\textbf{Question.} I am doing variational Monte Carlo for hydrogen in a uniform magnetic field $B$ along $z$, with the $2p$, $m=+1$ trial function $\Psi=(x+iy)e^{-r/2}$. In the symmetric gauge the diamagnetic term of my energy is $3B^2$. In the Landau gauge, with the same $\Psi$, it is $6B^2$, and the local energy is complex. Which value is wrong, and how does the imaginary part enter the variance?

\textbf{Answer.} The value $6B^2$ is wrong: the gauge was changed without changing the phase of $\Psi$.

\textbf{Local energy.} Use Hartree atomic units, a fixed nucleus and no spin. For electron charge $-1$ and vector potential $\mathbf a$, the Hamiltonian is $H=\frac12(-i\nabla+\mathbf a)^2+V$, here with $V=-1/r$. Write $\Psi=Ae^{i\phi}$ with $A$ and $\phi$ real, and set $\mathbf u=\nabla\phi+\mathbf a$. Then $(-i\nabla+\mathbf a)\Psi=e^{i\phi}(-i\nabla A+A\mathbf u)$. Applying the operator again gives, where $A>0$, the local energy $E_L=H\Psi/\Psi$:
\begin{equation}\label{local}
\operatorname{Re}E_L=-\frac{\nabla^2A}{2A}+\frac{|\mathbf u|^2}{2}+V,\qquad
\operatorname{Im}E_L=-\frac{\nabla\cdot(A^2\mathbf u)}{2A^2}.
\end{equation}
Let brackets around a function denote its average over the normalised density $A^2$. If the flux of $A^2\mathbf u$ vanishes at infinity and around the nodes, the divergence theorem gives $\langle\operatorname{Im}E_L\rangle=0$, so the variational energy is $E_V=\langle\operatorname{Re}E_L\rangle$. Since $(H-E_V)\Psi=(E_L-E_V)\Psi$, the energy variance is
\begin{equation}\label{variance}
\sigma^2=\frac{\|(H-E_V)\Psi\|^2}{\|\Psi\|^2}
=\operatorname{var}(\operatorname{Re}E_L)+\langle(\operatorname{Im}E_L)^2\rangle.
\end{equation}

With polar angle $\theta$, azimuth $\alpha$ and $\rho=r\sin\theta$, your function has $A=\rho e^{-r/2}$ and $\phi=\alpha$, with $\nabla\alpha=(-y,x,0)/\rho^2$. From $\nabla^2A/A=1/\rho^2-2/r+1/4$ follows
\begin{equation}\label{real}
\operatorname{Re}E_L=-\frac18+\frac12\left(|\mathbf u|^2-\frac1{\rho^2}\right).
\end{equation}
The weight $r^4e^{-r}\sin^3\theta\,dr\,d\theta\,d\alpha$ gives the moments
\begin{equation}
\langle\rho^2\rangle=24,\quad
\langle\rho^4\rangle=1152,\quad
\langle\rho^2/r\rangle=4,\quad
\langle\rho^4/r^2\rangle=\frac{144}{7}.
\end{equation}

\textbf{The wrong attempt.} Take the Landau gauge $\mathbf a_L=(0,Bx,0)$. Argue, wrongly, that an unchanged field allows an unchanged wave function:
\begin{equation}\label{fault}
\phi=\alpha,\qquad \mathbf u=\nabla\alpha+\mathbf a_L\qquad\text{(wrong)}.
\end{equation}
Equation~\eqref{real} then gives
\begin{equation}\label{wrongreal}
\operatorname{Re}E_L=-\frac18+B\cos^2\alpha+\frac{B^2}{2}\rho^2\cos^2\alpha,
\end{equation}
whose average is
\begin{equation}
E_V=-\frac18+\frac B2+6B^2\qquad\text{(wrong)}.
\end{equation}

\textbf{The symptom.} The field, the Coulomb potential and the density are symmetric about $z$, yet the local energy~\eqref{wrongreal} depends on $\alpha$. So does its imaginary part. Both terms of $\mathbf u$ are free of divergence and $\nabla\alpha\cdot\nabla A=0$, so Eq.~\eqref{local} yields
\begin{equation}
\operatorname{Im}E_L=-\frac{\mathbf a_L\cdot\nabla A}{A}
=-\frac B2\sin2\alpha\left(1-\frac{\rho^2}{2r}\right).
\end{equation}
The probability current, proportional to $A^2\mathbf u$, thus has sources and sinks. The mean of $\operatorname{Im}E_L$ is still zero, so checking it does not reveal the slip. The variance does. The moments above give
\begin{equation}
\operatorname{var}(\operatorname{Re}E_L)=\frac{B^2}{8}+3B^3+72B^4,\qquad
\langle(\operatorname{Im}E_L)^2\rangle=\frac{15}{56}B^2,
\end{equation}
and by Eq.~\eqref{variance}
\begin{equation}
\sigma^2=\frac{11}{28}B^2+3B^3+72B^4\qquad\text{(wrong)}.
\end{equation}
This starts at order $B^2$, whereas the symmetric-gauge variance, derived below, is of order $B^4$. A change of gauge cannot alter the variance of a state.

\textbf{The faulty line.} It is Eq.~\eqref{fault}. The phase $\alpha$ describes the intended state in the symmetric gauge $\mathbf a_S=\frac B2(-y,x,0)$, and $\mathbf a_L=\mathbf a_S+\nabla\chi$ with $\chi=Bxy/2$. The identity
\begin{equation}
(-i\nabla+\mathbf a+\nabla\chi)\,e^{-i\chi}\Psi=e^{-i\chi}(-i\nabla+\mathbf a)\Psi
\end{equation}
shows that $\mathbf a\to\mathbf a+\nabla\chi$ must be accompanied by $\phi\to\phi-\chi$. This leaves $\mathbf u$, and hence $E_L$, unchanged at each point. The attempt instead evaluated a different state, which in the symmetric gauge reads $\Psi e^{i\chi}$.

\textbf{The mended derivation.} In the Landau gauge use
\begin{equation}
\Psi_L=(x+iy)\,e^{-r/2}\,e^{-iBxy/2}.
\end{equation}
Then $\mathbf u$ takes its symmetric-gauge value,
\begin{equation}
\mathbf u_S=\nabla\alpha-\nabla\chi+\mathbf a_L
=\left(\frac1\rho+\frac{B\rho}{2}\right)\mathbf e_\alpha,
\end{equation}
where $\mathbf e_\alpha$ is the azimuthal unit vector. The field $A^2\mathbf u_S$ is azimuthal with a magnitude independent of $\alpha$, so its divergence vanishes. Therefore
\begin{equation}
\operatorname{Re}E_L=-\frac18+\frac B2+\frac{B^2\rho^2}{8},\qquad \operatorname{Im}E_L=0,
\end{equation}
and in both gauges
\begin{equation}
E_V=-\frac18+\frac B2+3B^2,\qquad
\sigma^2=\frac{B^4}{64}\left(\langle\rho^4\rangle-\langle\rho^2\rangle^2\right)=9B^4.
\end{equation}
No expansion in $B$ was made: these are the energy and variance of the trial state with the fixed amplitude $A$.

\textbf{Size of the error.} The attempt used $\mathbf u_S+\nabla\chi$ in place of $\mathbf u_S$. The cross term $\mathbf u_S\cdot\nabla\chi$ is proportional to $\cos2\alpha$ and averages to zero, which leaves
\begin{equation}
\Delta E_V=\frac12\langle|\nabla\chi|^2\rangle=\frac{B^2}{8}\langle\rho^2\rangle=3B^2.
\end{equation}
The slip preserves the linear Zeeman term and doubles the diamagnetic term.

At $B=0.01$ atomic units (2351 T), the attempt gives $E_V=-0.11940$ hartree instead of $-0.11970$ hartree, too high by 8.16 meV. The spread $\sigma$ is 178 meV instead of 8.16 meV, so the variance is too large by a factor of 478. The imaginary part carries 62\% of that inflated variance, which would be missed by recording $\operatorname{var}(\operatorname{Re}E_L)$ alone.

The field $B$ is varied in the figure, which shows on logarithmic axes the correct variance and the wrong one with its two parts, all for the fixed amplitude $A$. In weak fields the wrong variance falls only as $B^2$, against $B^4$ for the correct one, and the imaginary part supplies most of it below $B\approx0.028$ atomic units. In strong fields the real part dominates and the two totals become parallel, with a ratio that tends to 8.

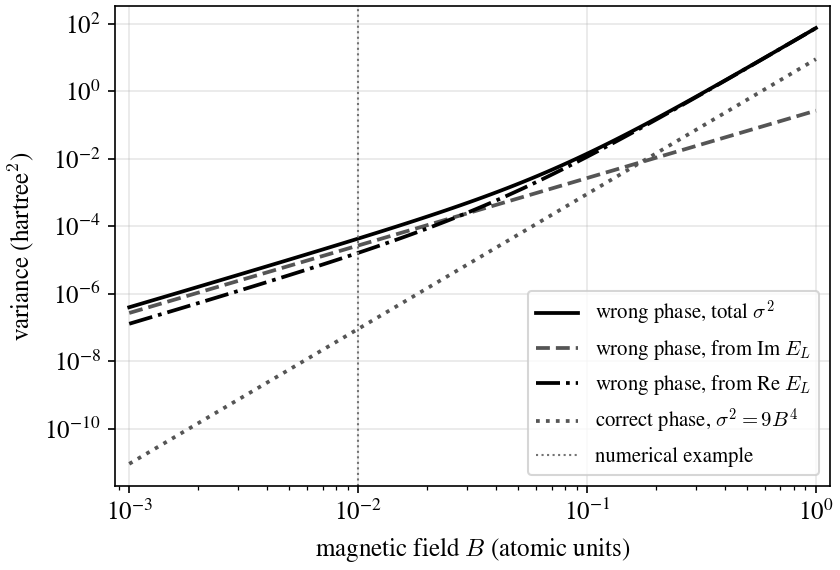

